Dear colleague,

Take a Cr$^{3+}$ impurity in an aluminium oxide film, pumped in the three-level scheme of ruby, and model it by three nondegenerate levels: a ground level 1, a metastable level 2 and a pump level 3. Every energy and rate that I give you is an assumed parameter, so the results belong to this model and not to the real material.

\section*{The problem}

The assumed energies are $E_1=0$, $E_2=1.8$~eV and $E_3=2.2$~eV. The centre is coupled to lattice vibrations and to thermal radiation, both at $T=300$~K. I write $W_{nm}$ for the rate of the transition from $m$ to $n$, so the second index is the starting level. In the dark the assumed downward rates are
\begin{equation}
\begin{aligned}
W_{12}&=a=250\ \mathrm{s^{-1}},\\
W_{23}&=b=1.0 \times 10^{7}\ \mathrm{s^{-1}},\\
W_{13}&=c=5.0 \times 10^{5}\ \mathrm{s^{-1}}.
\end{aligned}
\end{equation}
Your pump is a broadband classical random field that connects levels 1 and 3 and no other pair. When it is on, it drives $1\to3$ at the assumed rate $R=1000\ \mathrm{s^{-1}}$.

\begin{enumerate}
\item[(a)] Derive a closed equation for the populations $p_n$, and find all six rates.
\item[(b)] Find the stationary state $\pi_n$ in the dark and under the pump, and the pump rate at which $\pi_2=\pi_1$. Decide in each case whether detailed balance holds.
\item[(c)] Show that detailed balance makes the eigenvalues of the rate matrix real and nonpositive. Find the relaxation times in the dark and under the pump.
\item[(d)] Show that $\mathcal H=\sum_n p_n\ln(p_n/\pi_n)$ never increases.
\item[(e)] You switch the pump on in thermal equilibrium, and in a second run you switch it off in the pumped stationary state. Find when the inversion $p_2-p_1$ changes sign, follow $\mathcal H$ in both runs, and find the free energy that the centre loses in the second.
\end{enumerate}

\section*{The solution}

\subsection*{(a) The equation for the populations}

Let $H_S$ be the Hamiltonian of the centre, with eigenstates $|n\rangle$ and Bohr frequencies $\omega_{nm}=(E_n-E_m)/\hbar$. I write its coupling to the surroundings as $V=\sum_\alpha A_\alpha B_\alpha$, where the Hermitian operator $A_\alpha$ acts on the centre and the Hermitian operator $B_\alpha$ on reservoir $\alpha$. The pump counts as one reservoir; its $B_\alpha(t)$ is a real random function, and the trace over it means the average over that function. My premises are these.

\begin{enumerate}
\item The reservoirs are mutually independent and in a stationary state $\rho_B$ with $\langle B_\alpha\rangle=0$. At the start they are uncorrelated with the centre.
\item The coupling is weak. It is kept to second order, and in that order the total density operator is replaced by the product $\rho\otimes\rho_B$, where $\rho$ describes the centre (Born approximation).
\item The correlation functions $C_\alpha(\tau)=\langle B_\alpha(\tau)B_\alpha(0)\rangle$ decay in a time short compared with the relaxation times of the centre and with the times of observation (Markov approximation).
\item The rates are small compared with the Bohr frequencies between distinct levels, and terms oscillating at these frequencies are replaced by their time average, zero (secular approximation).
\end{enumerate}

Work in the interaction picture, which leaves the populations $p_n=\rho_{nn}$ unchanged. Integrate the von Neumann equation once, insert the result into its own right-hand side, and trace over the reservoirs. The first-order term vanishes by premise 1. Premise 2 factorises the second-order term, and premise 3 lets us replace $\rho(t-\tau)$ by $\rho(t)$ and extend the integral over $\tau$ to infinity:
\begin{equation}
\dot\rho=-\frac{1}{\hbar^2}\int_0^\infty d\tau\,
\mathrm{Tr}_B\bigl[V(t),[V(t-\tau),\rho(t)\otimes\rho_B]\bigr].
\end{equation}
Cross terms between different reservoirs vanish, again by premise 1. Each reservoir thus adds its own contribution, and I treat one of them, dropping the index $\alpha$ for the moment. Expansion of the double commutator gives
\begin{equation}
\dot\rho=\frac{1}{\hbar^2}\int_0^\infty d\tau\,C(\tau)
\bigl[A(t-\tau)\rho A(t)-A(t)A(t-\tau)\rho\bigr]+\mathrm{h.c.}
\end{equation}
The matrix elements of $A(t)$ are $A_{nm}e^{i\omega_{nm}t}$. With $G(\omega)=\int_0^\infty C(\tau)e^{i\omega\tau}d\tau$, a diagonal element of the last equation reads
\begin{equation}\label{eq:diag}
\begin{split}
\dot p_n=\frac{1}{\hbar^2}\sum_{m,l}\Bigl[&A_{nm}A_{ln}\,G(\omega_{mn})\,\rho_{ml}\,e^{i\omega_{lm}t}\\
&-A_{nm}A_{ml}\,G(\omega_{lm})\,\rho_{ln}\,e^{i\omega_{nl}t}\Bigr]+\mathrm{c.c.}
\end{split}
\end{equation}
Because the levels are nondegenerate, $\omega_{lm}=0$ implies $l=m$. Premise 4 therefore selects $l=m$ in the first term and $l=n$ in the second, and every off-diagonal element of $\rho$ drops out. Since $C(-\tau)=C(\tau)^*$, the function $G$ and its complex conjugate combine into the spectrum
\begin{equation}
\Phi(\omega)=2\,\mathrm{Re}\,G(\omega)=\int_{-\infty}^{\infty}C(\tau)e^{i\omega\tau}d\tau .
\end{equation}
The terms with $m=n$ cancel between gain and loss. Summing over the reservoirs turns Eq.~\eqref{eq:diag} into the Pauli master equation,
\begin{equation}\label{eq:pauli}
\begin{aligned}
\dot p_n&=\sum_{m\ne n}\bigl(W_{nm}p_m-W_{mn}p_n\bigr),\\
W_{nm}&=\frac{1}{\hbar^2}\sum_\alpha|(A_\alpha)_{nm}|^2\,\Phi_\alpha(\omega_{mn}).
\end{aligned}
\end{equation}
If $A_\alpha$ is dimensionless, $\Phi_\alpha$ has the unit $\mathrm{J^2\,s}$, and division by $\hbar^2$ leaves a rate in $\mathrm{s^{-1}}$.

For a quantum reservoir with eigenstates $|i\rangle$, energies $\epsilon_i$ and occupation probabilities $r_i$, the correlation function is $C(\tau)=\sum_{i,j}r_i|B_{ji}|^2e^{i(\epsilon_i-\epsilon_j)\tau/\hbar}$, and its spectrum is
\begin{equation}\label{eq:spectrum}
\Phi(\omega)=2\pi\hbar\sum_{i,j}r_i|B_{ji}|^2\,\delta(\epsilon_j-\epsilon_i-\hbar\omega).
\end{equation}
Its contribution to $W_{nm}$ is then
\begin{equation}
\frac{2\pi}{\hbar}\sum_{i,j}r_i\,|A_{nm}B_{ji}|^2\,\delta(E_n+\epsilon_j-E_m-\epsilon_i),
\end{equation}
which is the golden-rule rate averaged over the initial states of the reservoir.

A thermal reservoir has $r_j/r_i=e^{-(\epsilon_j-\epsilon_i)/k_BT}$. Exchange $i$ and $j$ in Eq.~\eqref{eq:spectrum} and you obtain $\Phi(-\omega)=e^{-\hbar\omega/k_BT}\Phi(\omega)$: each upward thermal rate is the downward rate times a Boltzmann factor. The correlation function of the pump is real and even, so its spectrum is even, and it adds the same $R$ to $W_{31}$ and to $W_{13}$. With $k_BT=25.85$~meV, the two independent Boltzmann factors are
\begin{equation}
\begin{aligned}
x&=e^{-(E_2-E_1)/k_BT}=5.77 \times 10^{-31},\\
y&=e^{-(E_3-E_2)/k_BT}=1.91 \times 10^{-7},
\end{aligned}
\end{equation}
and the six rates are
\begin{equation}\label{eq:rates}
\begin{aligned}
W_{12}&=a, & W_{21}&=ax,\\
W_{23}&=b, & W_{32}&=by,\\
W_{13}&=c+R,\qquad & W_{31}&=cxy+R.
\end{aligned}
\end{equation}
All six are positive. The thermal upward rates are $ax=1.44 \times 10^{-28}\ \mathrm{s^{-1}}$, $by=1.91\ \mathrm{s^{-1}}$ and $cxy=5.50 \times 10^{-32}\ \mathrm{s^{-1}}$. With the pump on, the sum of the six rates is $1.7 \times 10^{-8}$ times the smallest Bohr frequency, $\omega_{32}=6.08 \times 10^{14}\ \mathrm{s^{-1}}$, so the data meet the condition of premise 4.

\subsection*{(b) The stationary state}

Write Eq.~\eqref{eq:pauli} as $\dot{\mathbf p}=L\mathbf p$, with the rate matrix
\begin{equation}
L=\begin{pmatrix}
-W_{21}-W_{31} & W_{12} & W_{13}\\
W_{21} & -W_{12}-W_{32} & W_{23}\\
W_{31} & W_{32} & -W_{13}-W_{23}
\end{pmatrix}.
\end{equation}
Each column sums to zero, so $\sum_np_n=1$ is conserved and $\det L=0$. Let $w_n$ be the minor left after deleting row $n$ and column $n$:
\begin{equation}\label{eq:minors}
\begin{aligned}
w_1&=W_{12}W_{13}+W_{12}W_{23}+W_{13}W_{32},\\
w_2&=W_{21}W_{23}+W_{21}W_{13}+W_{23}W_{31},\\
w_3&=W_{31}W_{32}+W_{31}W_{12}+W_{32}W_{21}.
\end{aligned}
\end{equation}
Substitution shows that $W_{12}w_2+W_{13}w_3=(W_{21}+W_{31})w_1$, and likewise for the other two rows. The minors are positive, so $L$ has rank two, and the unique normalised stationary state is
\begin{equation}
\pi_n=\frac{w_n}{Z},\qquad Z=w_1+w_2+w_3 .
\end{equation}
Insert the rates \eqref{eq:rates} and abbreviate $D=a(b+c)+bcy=2.626 \times 10^{9}\ \mathrm{s^{-2}}$. The minors become
\begin{equation}\label{eq:weights}
\begin{aligned}
w_1&=D+R(a+by),\\
w_2&=xD+R(b+ax),\\
w_3&=xyD+R(a+by).
\end{aligned}
\end{equation}

In the dark they stand in the ratio $1:x:xy$. The stationary state, which I mark with a superscript zero, is the Boltzmann distribution $\pi_n^0=e^{-E_n/k_BT}/Q$ with $Q=1+x+xy$. Its excited populations are $\pi_2^0=5.77 \times 10^{-31}$ and $\pi_3^0=1.10 \times 10^{-37}$.

Under the pump, $w_1=2.626 \times 10^{9}\ \mathrm{s^{-2}}$, $w_2=1.000 \times 10^{10}\ \mathrm{s^{-2}}$ and $w_3=2.519 \times 10^{5}\ \mathrm{s^{-2}}$, which gives
\begin{equation}
\pi_1=0.2080,\qquad \pi_2=0.7920,\qquad \pi_3=2.00 \times 10^{-5}.
\end{equation}
By Eq.~\eqref{eq:weights}, $w_2-w_1=R[b(1-y)-a(1-x)]-(1-x)D$. The square bracket is positive for our data, so the stationary populations are inverted when $R$ exceeds
\begin{equation}
R_{\mathrm{th}}=\frac{(1-x)D}{b(1-y)-a(1-x)}=262.6\ \mathrm{s^{-1}}.
\end{equation}
Your pump runs at $3.81$ times this threshold.

Detailed balance is the statement that every pair of levels is balanced separately:
\begin{equation}\label{eq:db}
W_{nm}\pi_m=W_{mn}\pi_n\qquad\text{for all }n\ne m .
\end{equation}
Stationarity by itself requires that the net flows along $1\to3$, $3\to2$ and $2\to1$ have a common value $J$. From Eqs.~\eqref{eq:minors} and \eqref{eq:rates},
\begin{equation}
\begin{split}
J&=W_{31}\pi_1-W_{13}\pi_3
=\frac{W_{31}W_{23}W_{12}-W_{13}W_{32}W_{21}}{Z}\\
&=\frac{abR\,(1-xy)}{Z}.
\end{split}
\end{equation}
Equation~\eqref{eq:db} is equivalent to $J=0$. Since $xy<1$, detailed balance holds in the dark and is broken for every $R>0$. At your pump rate the current round the cycle is $J=198\ \mathrm{s^{-1}}$.

The net rate at which the centre takes quanta from the pump is $J_p=R(\pi_1-\pi_3)=R(1-xy)D/Z=208\ \mathrm{s^{-1}}$, so it absorbs the power $(E_3-E_1)J_p=7.33 \times 10^{-17}$~W. The fraction of these quanta that returns through level 2 is $J/J_p=ab/D=0.952$, independent of $R$.

\subsection*{(c) Eigenvalues and relaxation times}

Suppose that Eq.~\eqref{eq:db} holds with all $\pi_n>0$, and define
\begin{equation}
M_{nm}=\pi_n^{-1/2}L_{nm}\,\pi_m^{1/2}.
\end{equation}
This is a similarity transformation, so $M$ and $L$ have the same eigenvalues. For $n\ne m$ we have $M_{nm}=W_{nm}\pi_m/\sqrt{\pi_n\pi_m}$, which by detailed balance is symmetric in $n$ and $m$ and equals $\sqrt{W_{nm}W_{mn}}$. A real symmetric matrix has real eigenvalues and a complete set of eigenvectors.

To find their sign, write an arbitrary real vector as $v_n=\sqrt{\pi_n}\,g_n$. With $\sum_{n\ne m}$ running from here on over both indices,
\begin{equation}
\begin{split}
\mathbf v^{\mathsf T}M\mathbf v&=\sum_{n\ne m}\bigl(W_{nm}\pi_m\,g_ng_m-W_{mn}\pi_n\,g_n^2\bigr)\\
&=-\sum_{n<m}W_{nm}\pi_m\,(g_n-g_m)^2\le0 .
\end{split}
\end{equation}
The second line collects the two terms of each pair by means of Eq.~\eqref{eq:db}. Hence no eigenvalue is positive. When all rates are positive, the form vanishes precisely for constant $g_n$, which is the stationary state, and every other mode decays without oscillation. Nothing in this argument depends on there being three levels. For our centre in the dark,
\begin{equation}
M=\begin{pmatrix}
-ax-cxy & a\sqrt x & c\sqrt{xy}\\
a\sqrt x & -a-by & b\sqrt y\\
c\sqrt{xy} & b\sqrt y & -b-c
\end{pmatrix}.
\end{equation}

With three levels you can find the eigenvalues whether or not detailed balance holds. The trace of $L$ is $-K$, where $K$ is the sum of the six rates, its principal minors of order two add up to $Z$, and its determinant is zero. Therefore
\begin{equation}\label{eq:char}
\begin{aligned}
\det(\lambda-L)&=\lambda\,(\lambda^2+K\lambda+Z),\\
K&=a(1+x)+b(1+y)+c(1+xy)+2R .
\end{aligned}
\end{equation}
The nonzero eigenvalues are $-\gamma_f$ and $-\gamma_s$, with the fast and slow rates
\begin{equation}
\gamma_f=\frac{K+\sqrt{K^2-4Z}}{2},\qquad \gamma_s=\frac{Z}{\gamma_f}.
\end{equation}
Without detailed balance the discriminant can be negative. If the three rates round the cycle in one direction equal $k$ and the three reverse rates equal $k'$, then $K=3(k+k')$ and $Z=3(k^2+kk'+k'^2)$, so that $K^2-4Z=-3(k-k')^2$. For the pumped centre we must therefore evaluate $4Z/K^2$. The results are:

\begin{center}
\begin{tabular}{lcc}
 & dark & pumped\\
\hline
$K$ ($\mathrm{s^{-1}}$) & $1.0500 \times 10^{7}$ & $1.0502 \times 10^{7}$\\
$Z$ ($\mathrm{s^{-2}}$) & $2.626 \times 10^{9}$ & $1.263 \times 10^{10}$\\
$4Z/K^2$ & $9.53 \times 10^{-5}$ & $4.58 \times 10^{-4}$\\
$1/\gamma_f$ (ns) & $95.24$ & $95.23$\\
$1/\gamma_s$ (ms) & $3.999$ & $0.8317$\\
\hline
\end{tabular}
\end{center}

In both columns $4Z/K^2<1$ and the rates are real. In the dark this follows from the symmetry of $M$; under the pump it follows from the assumed numbers. The pump shortens the slow relaxation time by a factor of $4.81$.

\subsection*{(d) The H-theorem}

Let the rates be positive and constant in time, and let $\pi_n$ be the stationary state that belongs to them. I take all initial populations positive. They stay positive, because Eq.~\eqref{eq:pauli} gives $\dot p_n\ge L_{nn}p_n$ and hence $p_n(t)\ge p_n(0)e^{L_{nn}t}$. Introduce
\begin{equation}
u_n=\frac{p_n}{\pi_n},\qquad \varphi(z)=z\ln z-z+1\quad(z>0).
\end{equation}
Since $\varphi(1)=\varphi'(1)=0$ and $\varphi''=1/z>0$, the function $\varphi$ is positive except at $z=1$. Both distributions are normalised, so
\begin{equation}
\mathcal H=\sum_np_n\ln\frac{p_n}{\pi_n}=\sum_n\pi_n\,\varphi(u_n)\ge0,
\end{equation}
with equality precisely at $\mathbf p=\boldsymbol\pi$.

Differentiate, use $\sum_n\dot p_n=0$, insert Eq.~\eqref{eq:pauli}, and exchange $n$ and $m$ in the loss term:
\begin{equation}\label{eq:hdot}
\dot{\mathcal H}=\sum_n\dot p_n\ln u_n
=-\sum_{n\ne m}W_{nm}\pi_m\,u_m\ln\frac{u_m}{u_n}.
\end{equation}
The same exchange of indices, together with stationarity, gives
\begin{equation}
\sum_{n\ne m}W_{nm}\pi_m\,(u_m-u_n)=-\sum_nu_n\,(L\boldsymbol\pi)_n=0 .
\end{equation}
Add this vanishing sum to Eq.~\eqref{eq:hdot}. As $u_m\ln(u_m/u_n)-u_m+u_n=u_n\varphi(u_m/u_n)$, the result is
\begin{equation}\label{eq:htheorem}
\dot{\mathcal H}=-\sum_{n\ne m}W_{nm}\pi_m\,u_n\,\varphi\!\left(\frac{u_m}{u_n}\right)\le0 .
\end{equation}
The derivative vanishes when all $u_n$ are equal, which by normalisation means $\mathbf p=\boldsymbol\pi$, and is negative otherwise. I have used stationarity but not detailed balance, so you may apply Eq.~\eqref{eq:htheorem} with the pump on. When Eq.~\eqref{eq:db} holds as well, the two terms of each pair in Eq.~\eqref{eq:hdot} combine to
\begin{equation}\label{eq:hdb}
\dot{\mathcal H}=-\sum_{n<m}W_{nm}\pi_m\,(u_m-u_n)(\ln u_m-\ln u_n),
\end{equation}
where each product of brackets is nonnegative because the logarithm is increasing.

\subsection*{(e) Switching the pump on and off}

I treat each switch as a step in $R$ at $t=0$, across which the populations are continuous. In each run $L$, $\boldsymbol\pi$, $\gamma_s$ and $\gamma_f$ are those that apply after the switch. The initial deviation $\mathbf d=\mathbf p(0)-\boldsymbol\pi$ has components that sum to zero. The matrix $L$ maps the plane of such vectors into itself, and its characteristic polynomial there is the quadratic factor in Eq.~\eqref{eq:char}. The Cayley--Hamilton theorem then gives $(L+\gamma_s)(L+\gamma_f)\mathbf d=0$. Consequently
\begin{equation}
\mathbf d_s=\frac{(L+\gamma_f)\,\mathbf d}{\gamma_f-\gamma_s},\qquad
\mathbf d_f=-\frac{(L+\gamma_s)\,\mathbf d}{\gamma_f-\gamma_s}
\end{equation}
satisfy $L\mathbf d_s=-\gamma_s\mathbf d_s$ and $L\mathbf d_f=-\gamma_f\mathbf d_f$. Their sum is $\mathbf d$, so the solution is
\begin{equation}\label{eq:solution}
\mathbf p(t)=\boldsymbol\pi+\mathbf d_s\,e^{-\gamma_st}+\mathbf d_f\,e^{-\gamma_ft}.
\end{equation}

Subtract the first component from the second to obtain the inversion,
\begin{equation}
p_2-p_1=\Delta_\infty+\Delta_s\,e^{-\gamma_st}+\Delta_f\,e^{-\gamma_ft},
\end{equation}
where $\Delta_\infty$, $\Delta_s$ and $\Delta_f$ are the corresponding differences for $\boldsymbol\pi$, $\mathbf d_s$ and $\mathbf d_f$. Omitting the fast term, we find that the inversion changes sign at
\begin{equation}
t_*=\frac{1}{\gamma_s}\ln\left(-\frac{\Delta_s}{\Delta_\infty}\right).
\end{equation}
After you switch on, $\Delta_\infty=0.5840$ and $\Delta_s=-1.584$, so the inversion appears at $t_*=0.830$~ms. After you switch off, $\Delta_\infty=-1.000$ and $\Delta_s=1.584$, so it is lost at $t_*=1.84$~ms. In both runs $|\Delta_f|<1$, and the omitted term is thus smaller in magnitude than $e^{-\gamma_ft_*}$, where $\gamma_ft_*$ is $8700$ in the first run and $1.9 \times 10^{4}$ in the second.

The inversion builds up faster than it decays, because the pump shortens the slow relaxation time from 4.00 ms to 0.832 ms. The figure shows $p_2-p_1$ without the fast term, at $T=300$ K, after you switch a pump of rate $R=1000\ \mathrm{s^{-1}}$ on or off. The curves head for $\Delta_\infty=0.584$ and $-1$, respectively, and cross zero at the marked times $t_*$.

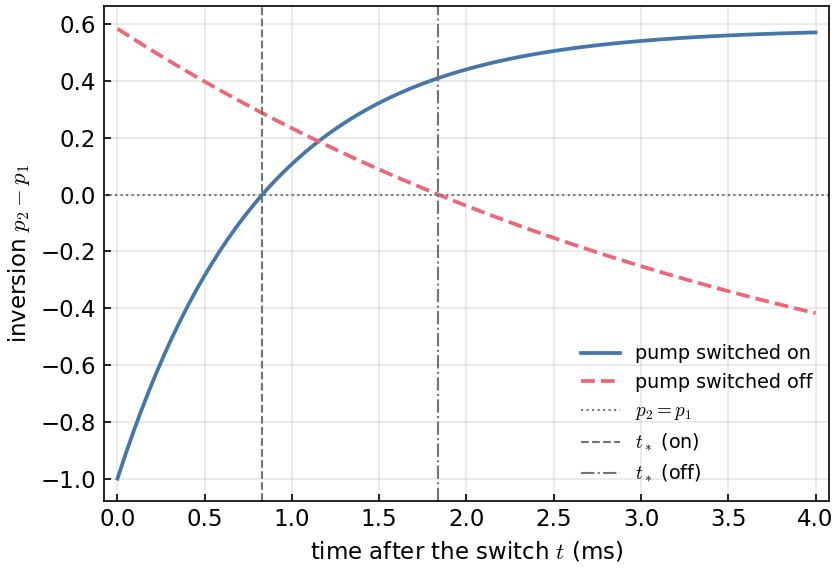

The full solution \eqref{eq:solution} gives the following values. For the first run $\mathcal H$ is measured from the pumped stationary state, and for the second from the Boltzmann distribution.

\begin{center}
\begin{tabular}{ccccc}
 & \multicolumn{2}{c}{switched on} & \multicolumn{2}{c}{switched off}\\
$t$ (ms) & $p_2$ & $\mathcal H$ & $p_2$ & $\mathcal H$\\
\hline
$0$ & $5.77 \times 10^{-31}$ & $1.57$ & $0.792$ & $54.6$\\
$0.5$ & $0.358$ & $0.440$ & $0.699$ & $48.1$\\
$1$ & $0.554$ & $0.142$ & $0.617$ & $42.3$\\
$2$ & $0.720$ & $0.0144$ & $0.480$ & $32.7$\\
$4$ & $0.786$ & $1.26 \times 10^{-4}$ & $0.291$ & $19.7$\\
\hline
\end{tabular}
\end{center}

Both $\mathcal H$ columns fall, the first as Eq.~\eqref{eq:htheorem} requires without detailed balance, the second as Eq.~\eqref{eq:hdb} requires with it.

For the free energy, define the mean energy $U=\sum_np_nE_n$, the entropy $S=-k_B\sum_np_n\ln p_n$ and $F=U-TS$. In the dark $\ln\pi_n^0=-E_n/k_BT-\ln Q$, and so
\begin{equation}\label{eq:free}
k_BT\,\mathcal H=U-TS+k_BT\ln Q=F-F_{\mathrm{eq}},
\end{equation}
with $F_{\mathrm{eq}}=-k_BT\ln Q$. The H-theorem in the dark thus says that the free energy of the centre never rises. At the moment you switch off, $U=1.426$~eV and $TS=0.0132$~eV, and the free energy lost during the whole decay is
\begin{equation}
F(0)-F_{\mathrm{eq}}=k_BT\,\mathcal H(0)=1.412\ \mathrm{eV}.
\end{equation}
Over the first run the pump raises $F$ by this same amount, although the $\mathcal H$ of that run falls: Eq.~\eqref{eq:free} rests on the Boltzmann distribution as reference, and the first run has the pumped state instead.

During the dark decay the reservoirs receive the heat $-dU$ at temperature $T$. By Eq.~\eqref{eq:free}, the entropy of centre and reservoirs together then grows at the rate $\dot S-\dot U/T=-k_B\dot{\mathcal H}\ge0$. The total entropy produced after you switch off is $k_B\mathcal H(0)=54.6\,k_B$, or $7.54 \times 10^{-22}\ \mathrm{J\,K^{-1}}$ per centre.